# Does an unchanged centroid angle mean an unchanged ring tilt?

Dear Thandiwe,

No: don't report equal tilts because the centroid–metal–centroid angle $\omega$ is the same in both structures. Compare the angle $\alpha$ between the fitted ring planes instead. To see why, follow one carbon, C6, as it is pushed through its ring in a model bent metallocene. This is pure geometry with round-number dimensions, not a particular compound. The metal and the other nine ring carbons stay fixed.

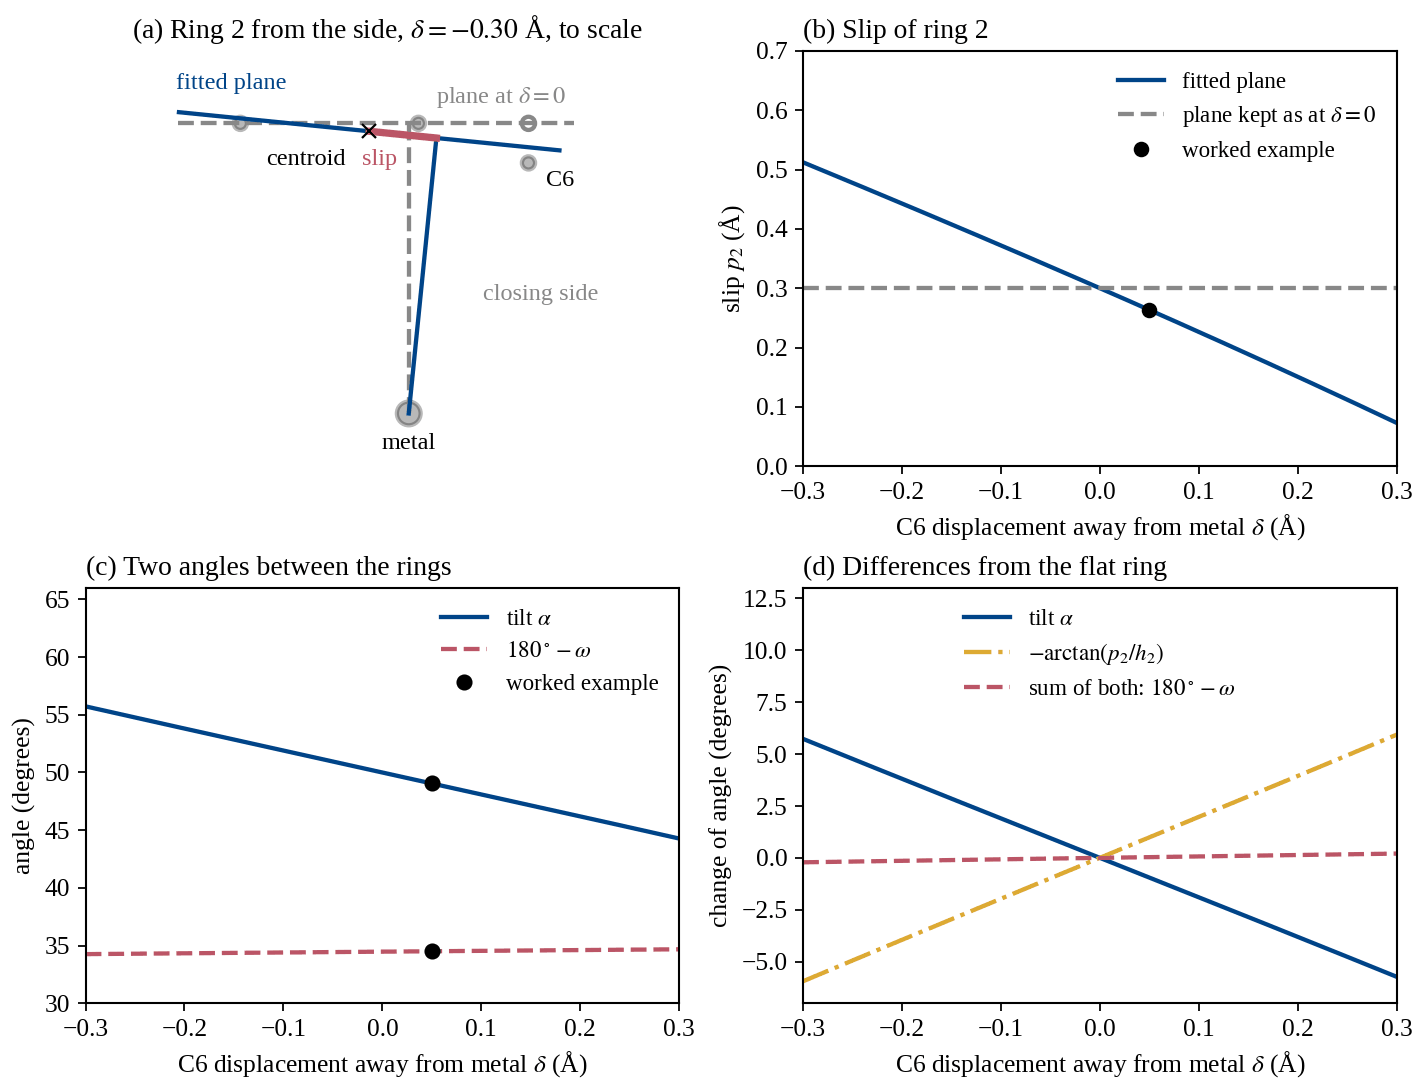

Start in (a), with C6 displaced 0.30 Å towards the metal. The best plane through the five carbons has followed it down on the closing side, where the two rings approach each other. The perpendicular from the metal now meets that plane further from the centroid, so the slip (the red segment) is long.

Now let C6 rise, moving from left to right in (b). It passes through the flat ring at $\delta=0$ and comes out on the far side. By the right-hand edge, most of the slip has gone, although the metal has not moved sideways relative to the centroid. What has turned is the plane from which slip is measured. You can check this: take the size of the blue change at the right edge of (d), convert it to radians and multiply by 2.26 Å, the metal's height below the centroid along the original normal. The product is about 0.23 Å, which is the slip lost in (b) between the flat ring and that edge.

The centroid hardly notices the journey. It moves by only a fifth of C6's displacement, 0.06 Å for 0.30 Å, and $\omega$ depends on the centroids and the metal alone. The turn of the plane changes the tilt and the slip angle $\arctan(p_2/h_2)$ by the same amount, where $p_2$ is the slip and $h_2$ the metal's distance from the fitted plane. Yellow in (d) shows minus the slip angle, so it nearly mirrors blue, and the turn drops out of their sum. What survives comes from the small change in height:

$$\arctan\frac{0.30}{2.20}-\arctan\frac{0.30}{2.26}\approx0.2^\circ .$$

For the number you need, go to (c) and read the blue line at its two ends. The difference is the tilt change that can hide behind a shift in $\omega$ of less than half a degree. The red line also lies well below the blue one throughout, so $180^\circ-\omega$ won't do as a substitute for the tilt here, even when the ring is flat.

One thing to add to your table is the rms distance of the carbons from each fitted plane. Four of the five carbons in this ring never moved, yet $\alpha$ changed by degrees. A rigid rotation of the ring could give the same $\alpha$, but it would leave a flat ring flat. If the rms distances are near zero in both structures, puckering is ruled out as the cause; otherwise, puckering and rotation may both contribute.

Best wishes,
Mateo